\section*{The mean-field superradiant pulse of a small sample}

Take $N$ identical two-level atoms at rest, with lower state $|{\downarrow}\rangle$, upper state $|{\uparrow}\rangle$ and transition angular frequency $\omega_0$. Atom $k$ has the lowering operator $\sigma_k^-=|{\downarrow}\rangle\langle{\uparrow}|$, its adjoint $\sigma_k^+$, and the inversion $\sigma_k^z=[\sigma_k^+,\sigma_k^-]$. The collective operators $S_\pm=\sum_k\sigma_k^\pm$ and $S_z=\frac12\sum_k\sigma_k^z$ obey
\begin{equation}\label{eq:comm}
[S_+,S_-]=2S_z, \qquad [S_z,S_\pm]=\pm S_\pm .
\end{equation}
A small sample is one in which all atoms couple to the radiation with the same amplitude and phase. We assume that the field starts in its vacuum state and has no memory on the time scale of the atomic evolution, and that the atoms have no level shifts, no dephasing and no other interaction. In the frame rotating at $\omega_0$ their density operator then obeys the Dicke master equation
\begin{equation}\label{eq:dicke}
\dot\rho=\Gamma\left(S_-\rho S_+-\tfrac12 S_+S_-\rho-\tfrac12\rho S_+S_-\right).
\end{equation}
Here $\Gamma$ is the rate at which the upper-state population of a single atom decays into the shared field. The intensity $I$ is the number of photons emitted per unit time, so the power is $\hbar\omega_0I$. All atoms are excited at $t=0$.

\subsection*{Problem 1. The ladder of collective states}

Find the rate at which the sample emits its next photon after it has emitted $n$ photons.

\textbf{Predict.} Independent atoms would emit at the rate $(N-n)\Gamma$, which is largest at the start. Where along the cascade will the collective rate be largest?

\paragraph{Solution.} The squared spin $\mathbf S^2=S_z^2+\frac12(S_+S_-+S_-S_+)$ commutes with $S_\pm$, so Eq.~\eqref{eq:dicke} keeps the spin quantum number $j$ fixed. The fully excited state has $S_z=N/2$ and is annihilated by $S_+$, so it has $j=N/2$. Each emission applies $S_-$ and lowers the eigenvalue $m$ of $S_z$ by one. After $n$ emissions the atoms are therefore in the state with $m=N/2-n$, which we call $|n\rangle$.

By Eq.~\eqref{eq:comm}, $S_+S_-=\mathbf S^2-S_z^2+S_z$, with eigenvalue $(j+m)(j-m+1)=(N-n)(n+1)$. This is the squared norm of $S_-|n\rangle$. Inserting $\rho=\sum_np_n|n\rangle\langle n|$ into Eq.~\eqref{eq:dicke} gives
\begin{equation}\label{eq:ladder}
\dot p_n=\Gamma_{n-1}p_{n-1}-\Gamma_np_n, \qquad \Gamma_n=\Gamma(N-n)(n+1).
\end{equation}
The first rate, $\Gamma_0=N\Gamma$, equals that of independent atoms. For even $N$ the largest rate is $\Gamma N(N+2)/4$, reached at $n=N/2-1$ and $n=N/2$. The emission thus speeds up until half of the energy has left, and there its rate grows as $N^2$.

\subsection*{Problem 2. Inversion, dipole and intensity}

Derive the equations of motion of $\langle S_z\rangle$ and $\langle S_-\rangle$. Then evaluate the intensity when every atom is in the state $\cos(\theta/2)|{\uparrow}\rangle+\sin(\theta/2)|{\downarrow}\rangle$.

\paragraph{Solution.} Multiply Eq.~\eqref{eq:dicke} by an atomic operator $O$ and take the trace. Cyclic permutation under the trace gives
\begin{equation}\label{eq:adjoint}
\frac{d\langle O\rangle}{dt}=\frac\Gamma2\left\langle S_+[O,S_-]+[S_+,O]S_-\right\rangle .
\end{equation}
For $O=S_z$ the two commutators are $-S_-$ and $-S_+$, and the two terms are equal. For $O=S_-$ the first commutator vanishes and the second is $2S_z$. Hence
\begin{equation}\label{eq:moments}
\frac{d\langle S_z\rangle}{dt}=-\Gamma\langle S_+S_-\rangle, \qquad \frac{d\langle S_-\rangle}{dt}=\Gamma\langle S_zS_-\rangle .
\end{equation}
Each photon lowers $S_z$ by one, so
\begin{equation}\label{eq:flux}
I=-\frac{d\langle S_z\rangle}{dt}=\Gamma\langle S_+S_-\rangle .
\end{equation}

\textbf{Predict.} The operator $S_+S_-$ is a double sum over atoms. Which of its terms can supply an intensity of order $N^2$?

In the given product state each atom has upper-state probability $\cos^2(\theta/2)$ and dipole $\langle\sigma_k^-\rangle=\frac12\sin\theta$. Summing over the atoms gives
\begin{equation}\label{eq:bloch}
\langle S_z\rangle=\frac N2\cos\theta, \qquad \langle S_-\rangle=\frac N2\sin\theta .
\end{equation}
The mean spin is a vector of length $N/2$ at the angle $\theta$ from full inversion. In $S_+S_-=\sum_{k,l}\sigma_k^+\sigma_l^-$, each of the $N$ terms with $k=l$ contributes $\cos^2(\theta/2)$. Each of the $N(N-1)$ terms with $k\ne l$ contributes $\frac14\sin^2\theta$, and these cross terms supply the order $N^2$. Since $\frac14\sin^2\theta=\sin^2(\theta/2)\cos^2(\theta/2)$, the total is
\begin{equation}\label{eq:product}
\langle S_+S_-\rangle=\frac{N^2}{4}\sin^2\theta+N\cos^4\frac\theta2 .
\end{equation}
The first term is $|\langle S_-\rangle|^2$, the square of the mean dipole. At a fixed angle between $0$ and $\pi$, the ratio of the second term to the first falls as $1/N$.

\subsection*{Problem 3. Factorization}

Equations~\eqref{eq:moments} are not closed, because their right sides contain averages of products. For $N\gg1$ adopt the mean-field premise that such an average may be replaced by the product of the averages. Reduce the motion to one equation for $\theta$.

\paragraph{Solution.} Write $z=\langle S_z\rangle$ and $s=\langle S_-\rangle$. The replacements $\langle S_+S_-\rangle\to|s|^2$ and $\langle S_zS_-\rangle\to zs$ give
\begin{equation}\label{eq:mf}
\dot z=-\Gamma|s|^2, \qquad \dot s=\Gamma zs .
\end{equation}
The dipole grows while $z>0$ and shrinks once $z<0$. Its growth rate $\Gamma z$ is real, so the phase of $s$ is constant. This phase does not enter $\dot z$, and we choose $s$ real and nonnegative.

\textbf{Predict.} The sample loses energy. Does the mean spin become shorter, or does it turn at constant length?

The derivative of the squared length is
\begin{equation}
\frac{d}{dt}\left(z^2+s^2\right)=-2\Gamma zs^2+2\Gamma zs^2=0 .
\end{equation}
The spin turns at constant length. If it starts with length $N/2$, Eq.~\eqref{eq:bloch} describes it at all later times with a changing angle $\theta(t)$. The first of Eqs.~\eqref{eq:mf} becomes $-\frac N2\sin\theta\,\dot\theta=-\Gamma\frac{N^2}{4}\sin^2\theta$, that is,
\begin{equation}\label{eq:theta}
\frac{d\theta}{dt}=\frac{N\Gamma}{2}\sin\theta .
\end{equation}
The same $\dot\theta$ satisfies the second equation, whose sides both equal $\Gamma\frac{N^2}{4}\sin\theta\cos\theta$. The atom number and the single-atom rate enter the motion of the angle through one time constant,
\begin{equation}
\tau=\frac{1}{N\Gamma}.
\end{equation}

\subsection*{Problem 4. The shape of the pulse}

Solve Eq.~\eqref{eq:theta} for an initial angle $0<\theta_0<\pi/2$. Find the inversion and the intensity.

\textbf{Predict.} Does a smaller $\theta_0$ change the height of the pulse, its width or its position in time?

\paragraph{Solution.} Separate the variables and use $d\theta/\sin\theta=d\ln\tan(\theta/2)$. Integration from $t=0$ gives $\tan(\theta/2)=\tan(\theta_0/2)\,e^{t/2\tau}$. Define the delay $t_D$ as the time at which $\theta=\pi/2$, where $\tan(\theta/2)=1$. Then
\begin{equation}\label{eq:u}
\tan\frac\theta2=e^u, \qquad u=\frac{t-t_D}{2\tau}, \qquad t_D=2\tau\ln\cot\frac{\theta_0}{2}.
\end{equation}
The half-angle formulas convert the tangent into the two components of the spin:
\begin{equation}
\cos\theta=\frac{1-e^{2u}}{1+e^{2u}}=-\tanh u, \qquad \sin\theta=\frac{2e^u}{1+e^{2u}}=\operatorname{sech}u .
\end{equation}
The inversion follows from Eq.~\eqref{eq:bloch}, and the intensity from the factorized form $I=\Gamma s^2$ of Eq.~\eqref{eq:flux}:
\begin{equation}\label{eq:sz}
\langle S_z\rangle=-\frac N2\tanh\left[\frac{N\Gamma}{2}(t-t_D)\right],
\end{equation}
\begin{equation}\label{eq:pulse}
I(t)=\frac{N^2\Gamma}{4}\operatorname{sech}^2\left[\frac{N\Gamma}{2}(t-t_D)\right].
\end{equation}
Differentiating Eq.~\eqref{eq:sz} returns $I=-d\langle S_z\rangle/dt$, as the photon balance requires. The initial angle appears through $t_D$ and nowhere else. Changing it shifts the pulse in time and leaves the height and the width unchanged. The peak $I_{\max}=N^2\Gamma/4$ occurs at $\langle S_z\rangle=0$ and agrees, to leading order in $N$, with the largest ladder rate of Problem 1.

\subsection*{Problem 5. Width and photon number}

Find the full width at half maximum $\Delta t$ and the number of photons in the pulse. Take $\theta_0$ small enough that the intensity starts below half of its peak.

\textbf{Predict.} The sample stores $N$ excitations and releases them at a peak rate proportional to $N^2$. How must the width scale with $N$?

\paragraph{Solution.} The intensity is half its peak where $\cosh u=\sqrt2$, that is, at $u=\pm\ln(1+\sqrt2)$. Since $t-t_D=2\tau u$, the two times are separated by
\begin{equation}\label{eq:width}
\Delta t=\frac{4\ln(1+\sqrt2)}{N\Gamma}=\frac{3.53}{N\Gamma}.
\end{equation}
The number of photons emitted in any interval equals the drop of $\langle S_z\rangle$ in that interval. Over the whole pulse $\langle S_z\rangle$ falls from $\frac N2\cos\theta_0$ to $-N/2$, so
\begin{equation}\label{eq:area}
\int_0^\infty I\,dt=\frac N2(1+\cos\theta_0)=N\cos^2\frac{\theta_0}{2}.
\end{equation}
At the half-maximum points $\tanh u=\pm1/\sqrt2$. Between them the sample emits $N/\sqrt2$ photons, or 70.7\,\% of $N$.

Independent atoms that each decay at the rate $\Gamma$ emit $I=N\Gamma e^{-\Gamma t}$, whose integral is $N$. For small $\theta_0$ the collective pulse thus carries the same energy, with a peak higher by the factor $N/4$ and a duration that falls as $1/N$.

\subsection*{Problem 6. The tipping angle and the delay}

Fix $\theta_0$ so that the mean-field pulse starts with the emission rate of the fully excited sample. Find the resulting delay for $N\gg1$.

\textbf{Predict.} Full inversion corresponds to $\theta=0$. What does Eq.~\eqref{eq:theta} do with that initial value, and does Eq.~\eqref{eq:ladder} agree?

\paragraph{Solution.} The angle $\theta=0$ is a stationary point of Eq.~\eqref{eq:theta}, so the factorized equations predict no emission from it. The master equation gives the initial rate $\Gamma_0=N\Gamma$. Equation~\eqref{eq:product} locates the difference: at $\theta=0$ the whole intensity comes from the term $N\cos^4(\theta/2)$, which the factorization discards.

We represent this spontaneous start by a second premise. The mean spin begins at a small tipping angle, chosen so that its dipole radiates at the rate $\Gamma_0$:
\begin{equation}
\frac{N^2\Gamma}{4}\sin^2\theta_0=N\Gamma \quad\Longrightarrow\quad \theta_0\simeq\frac{2}{\sqrt N}.
\end{equation}
To leading order in $1/N$ this is the same as $\tan(\theta_0/2)=1/\sqrt N$, and we adopt the latter form. Equation~\eqref{eq:u} then gives $t_D=2\tau\ln\sqrt N$, or
\begin{equation}\label{eq:delay}
t_D=\frac{\ln N}{N\Gamma}.
\end{equation}
With this angle Eq.~\eqref{eq:area} gives $N^2/(N+1)$ photons, which falls short of $N$ by less than one photon.

\textbf{Predict.} Suppose the tipping angle were doubled. Would the delay be halved?

For small angles $t_D\simeq2\tau\ln(2/\theta_0)$. Doubling $\theta_0$ therefore subtracts the fixed amount $2\tau\ln2$, a fraction $2\ln2/\ln N$ of the delay.

The same angle marks the point at which the dipole takes over the emission. In Eq.~\eqref{eq:product} the ratio of the discarded term to the retained one is $\cot^2(\theta/2)/N$. Along the solution~\eqref{eq:u} this ratio equals $e^{-t/\tau}$. It is $1$ at the start and has fallen to $1/N$ at the peak.

\subsection*{Problem 7. The delay without factorization}

For even $N$, let $T$ be the time at which the ladder of Problem 1 reaches $n=N/2$, where $S_z=0$. Find the mean and the standard deviation of $T$, and compare them with $t_D$ and $\Delta t$.

\textbf{Predict.} Which steps contribute most to the spread of $T$: the few slow ones at the top of the ladder, or the many fast ones near its middle?

\paragraph{Solution.} Equation~\eqref{eq:ladder} describes a chain of independent waiting times. The wait on rung $n$ is exponentially distributed, with mean $1/\Gamma_n$ and variance $1/\Gamma_n^2$. The time $T$ is the sum of the waits from $n=0$ to $n=N/2-1$, so their means add and their variances add. Use the partial fractions
\begin{equation}\label{eq:partial}
\frac{1}{(N-n)(n+1)}=\frac{1}{N+1}\left(\frac{1}{n+1}+\frac{1}{N-n}\right).
\end{equation}
In the sum, $n+1$ runs from $1$ to $N/2$ and $N-n$ runs from $N$ down to $N/2+1$. Together they cover each integer from $1$ to $N$ once. With the harmonic number $H_N=\sum_{k=1}^N1/k$,
\begin{equation}\label{eq:meanT}
\overline T=\frac{H_N}{(N+1)\Gamma}\simeq\frac{\ln N+\gamma_E}{N\Gamma},
\end{equation}
where the last form holds for $N\gg1$ and $\gamma_E=0.577$ is Euler's constant. The ladder reproduces the logarithm of Eq.~\eqref{eq:delay}. Its mean delay exceeds $t_D$ by $\gamma_E\tau$, a fraction $\gamma_E/\ln N$ of $t_D$.

For the variance, square Eq.~\eqref{eq:partial}. The two squares sum to $\sum_{k=1}^N1/k^2$, and the cross term is twice the sum just evaluated:
\begin{equation}\label{eq:spread}
(\delta T)^2=\frac{1}{(N+1)^2\Gamma^2}\left(\sum_{k=1}^N\frac{1}{k^2}+\frac{2H_N}{N+1}\right)\simeq\frac{\pi^2}{6}\,\tau^2 .
\end{equation}
The first wait alone has variance $\tau^2$, which is 60.8\,\% of the total for large $N$. The spread is thus set mainly at the top of the ladder. The ratio $\delta T/\Delta t$ tends to 0.364, independent of $N$. The factorized equations assign one sharp time to the passage through $S_z=0$, so they omit a spread that remains a fixed fraction of the pulse width however large the sample is.

\subsection*{Problem 8. A cavity as the shared field}

Couple the atoms to one resonant cavity mode, with annihilation operator $a$, through the rotating-wave interaction
\begin{equation}
V=\hbar g\left(a^\dagger S_-+aS_+\right).
\end{equation}
The photon number of the empty cavity decays at the rate $\kappa$, and the cavity and its input start in the vacuum. Show that a rapidly decaying mode leads to Eq.~\eqref{eq:dicke}. Find $\Gamma$ and the condition on $\kappa$.

\textbf{Predict.} At fixed $g$, does faster leakage from the cavity make the atoms decay faster or more slowly?

\paragraph{Solution.} A phase in the coupling of atom $k$ can be absorbed into the definition of $\sigma_k^-$. The form of $V$ therefore requires couplings of equal magnitude $g$ and places no limit on the length of the sample. The Heisenberg--Langevin equation of the mode is $\dot a=-\frac\kappa2a-igS_-+f$, where the noise operator $f$ annihilates the initial state. Its solution is
\begin{equation}
a(t)=a_{\mathrm v}(t)-ig\int_0^te^{-\kappa(t-t')/2}S_-(t')\,dt' .
\end{equation}
The part $a_{\mathrm v}$ is built from $a(0)$ and $f$, so it too annihilates the initial state. Assume that $S_-$ changes little during the time $1/\kappa$, and take $t\gg1/\kappa$. Then $S_-$ comes out of the integral, leaving $a=a_{\mathrm v}-(2ig/\kappa)S_-$.

An atomic operator $O$ commutes with $a$ and $a^\dagger$ at equal times. Its Heisenberg equation can thus be ordered with $a^\dagger$ on the left and $a$ on the right:
\begin{equation}\label{eq:heis}
\frac{d\langle O\rangle}{dt}=ig\left\langle a^\dagger[S_-,O]+[S_+,O]\,a\right\rangle .
\end{equation}
In this order $a_{\mathrm v}$ drops out of the average. Substituting $a\to-(2ig/\kappa)S_-$ and $a^\dagger\to(2ig/\kappa)S_+$ gives Eq.~\eqref{eq:adjoint} for every $O$, and hence the Dicke equation, with
\begin{equation}\label{eq:purcell}
\Gamma=\frac{4g^2}{\kappa}.
\end{equation}
Faster leakage leaves a weaker field in the cavity and slows the atomic decay. The photon flux leaving the mode is $\kappa\langle a^\dagger a\rangle=\Gamma\langle S_+S_-\rangle$, which is the intensity $I$ of Eq.~\eqref{eq:flux}.

\textbf{Predict.} Must $\kappa$ be large compared with $\Gamma$, or with $N\Gamma$?

By Eq.~\eqref{eq:mf} the dipole changes at the relative rate $\Gamma|z|$, which reaches $N\Gamma/2$. The field amplitude relaxes at the rate $\kappa/2$. The assumption of a slow dipole therefore requires
\begin{equation}\label{eq:bad}
\epsilon=\frac{N\Gamma}{\kappa}=\frac{4Ng^2}{\kappa^2}\ll1 .
\end{equation}
To find the effect of a finite $\epsilon$ on the early growth, keep the mode and set $S_z=N/2$ in Eq.~\eqref{eq:heis} with $O=S_-$. This gives $\dot s=igN\langle a\rangle$, together with $d\langle a\rangle/dt=-\frac\kappa2\langle a\rangle-igs$. Solutions proportional to $e^{rt}$ obey $r^2+\kappa r/2-Ng^2=0$, whose positive root is
\begin{equation}\label{eq:growth}
r=\frac\kappa4\left(\sqrt{1+4\epsilon}-1\right)=\frac{N\Gamma}{2}\left[1-\epsilon+O(\epsilon^2)\right].
\end{equation}
Eliminating the mode thus overestimates the initial growth rate by the fraction $\epsilon$, to first order.

\subsection*{Problem 9. Strontium atoms on the clock line}

Model $N=100000$ strontium atoms on their clock line as two-level atoms, all excited at $t=0$ and equally coupled to a resonant cavity. The following parameters are assumed round values, and the results are those of this model: a natural linewidth $\gamma/2\pi=1$~mHz, a wavelength $\lambda=700$~nm, a coupling $g/2\pi=5$~Hz and a cavity linewidth $\kappa/2\pi=200$~kHz. Assume also that each excited atom emits independently into modes other than the cavity mode at the rate $\gamma$, and that there is no further loss or dephasing. Find the delay, width and peak power of the pulse, and check the neglect of the other modes.

\paragraph{Solution.} Equation~\eqref{eq:purcell} gives $\Gamma/2\pi=0.500$~mHz. The single-atom cooperativity, defined as $C=\Gamma/\gamma$, is $0.500$. The collective rate is $N\Gamma=314\ \mathrm{s^{-1}}$, so $\tau=3.18$~ms. The parameter of Eq.~\eqref{eq:bad} is $\epsilon=2.50 \times 10^{-4}$, which meets the condition for eliminating the mode.

\textbf{Predict.} Since $C<1$, a single atom would send more of its emission into the other modes than into the cavity. Will the same hold for the whole sample?

Compute the pulse without the other modes, and then count the photons that its excited atoms would lose to them while the pulse lasts. The number of excited atoms is $N/2+\langle S_z\rangle=N/(1+e^{(t-t_D)/\tau})$, by Eq.~\eqref{eq:sz}. With $e^{t_D/\tau}=N$, the loss during the pulse, to first order in $\gamma$, is
\begin{equation}\label{eq:loss}
N_{\mathrm{loss}}=\gamma\int_0^\infty\frac{N\,dt}{1+e^{(t-t_D)/\tau}}=\gamma N\tau\ln(N+1)=\frac{\ln(N+1)}{C}.
\end{equation}
During the pulse the cavity thus takes nearly all of the emission when $NC\gg\ln N$. Here $N_{\mathrm{loss}}=23.0$ photons are lost during the pulse, a fraction $2.30 \times 10^{-4}$ of the stored excitations, which is consistent with leaving the other modes out of the motion.

The tipping angle is $\theta_0=0.00632$~rad. Equations~\eqref{eq:delay} and \eqref{eq:width} give
\begin{equation}
t_D=36.6\ \mathrm{ms}, \qquad \Delta t=11.2\ \mathrm{ms},
\end{equation}
compared with the natural lifetime $1/\gamma=159$~s of one atom. The ladder results \eqref{eq:meanT} and \eqref{eq:spread} put the mean time of the half-way point at $38.5$~ms, with a standard deviation of $4.08$~ms.

\textbf{Predict.} The photons of the pulse pass through the cavity. Does it hold a sizeable fraction of them at any one time?

The peak of Eq.~\eqref{eq:pulse} and the power it carries, with the photon energy $\hbar\omega_0=hc/\lambda$, are
\begin{equation}
I_{\max}=7.85 \times 10^{6}\ \mathrm{s^{-1}}, \qquad \frac{hc}{\lambda}I_{\max}=2.23\ \mathrm{pW}.
\end{equation}
Since $I=\kappa\langle a^\dagger a\rangle$, the cavity holds $I_{\max}/\kappa=N\epsilon/4=6.25$ photons at the peak. This is the fraction $\epsilon/4$ of the stored excitations, so the energy not yet emitted resides almost entirely in the atoms. The mean-field pulse of the model sample is
\begin{equation}
I(t)=7.85 \times 10^{6}\ \mathrm{s^{-1}}\times\operatorname{sech}^2\left(\frac{t-36.6\ \mathrm{ms}}{6.37\ \mathrm{ms}}\right).
\end{equation}

The time $t$ since the excitation runs along the axis of the plot, which shows this pulse and those of samples with $3/4$ and $1/2$ as many atoms, all at $\Gamma/2\pi=0.500$~mHz and each with $\tan(\theta_0/2)=1/\sqrt N$. Halving $N$ lowers the peak to a quarter and doubles the width, so the area under the pulse is halved. The delay grows from $36.6$~ms to $68.9$~ms, slightly less than twofold because of the logarithm in Eq.~\eqref{eq:delay}.

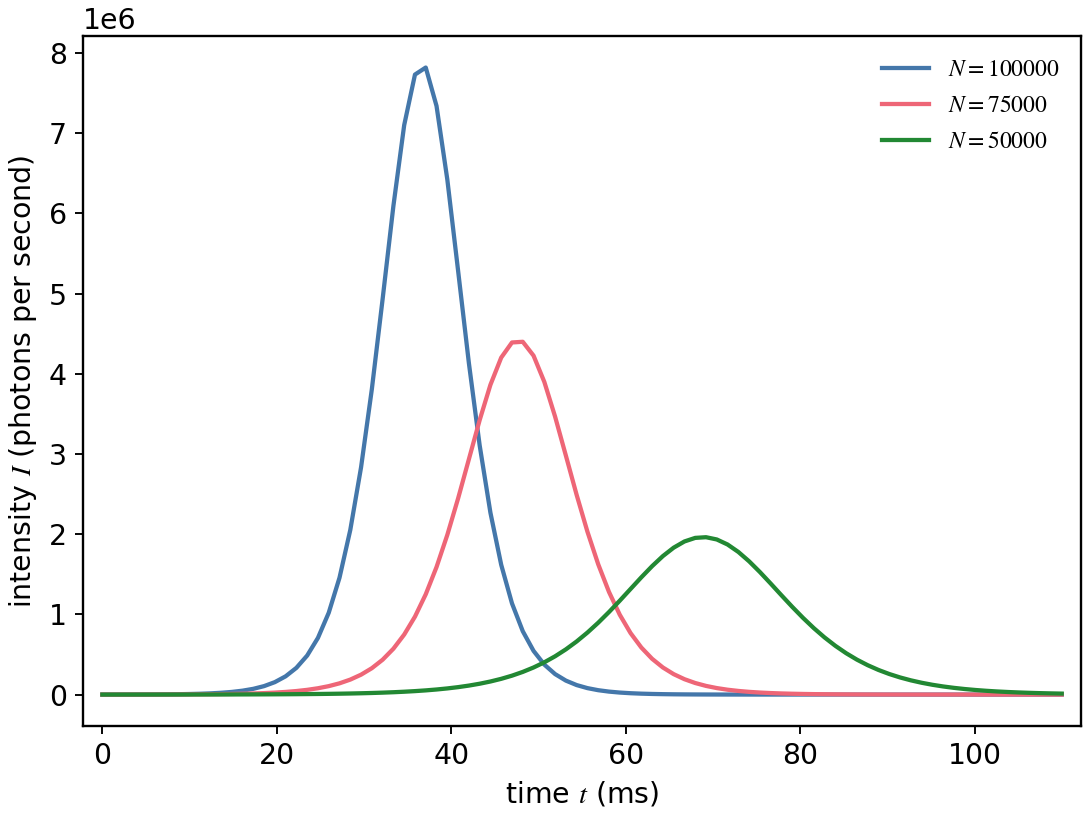

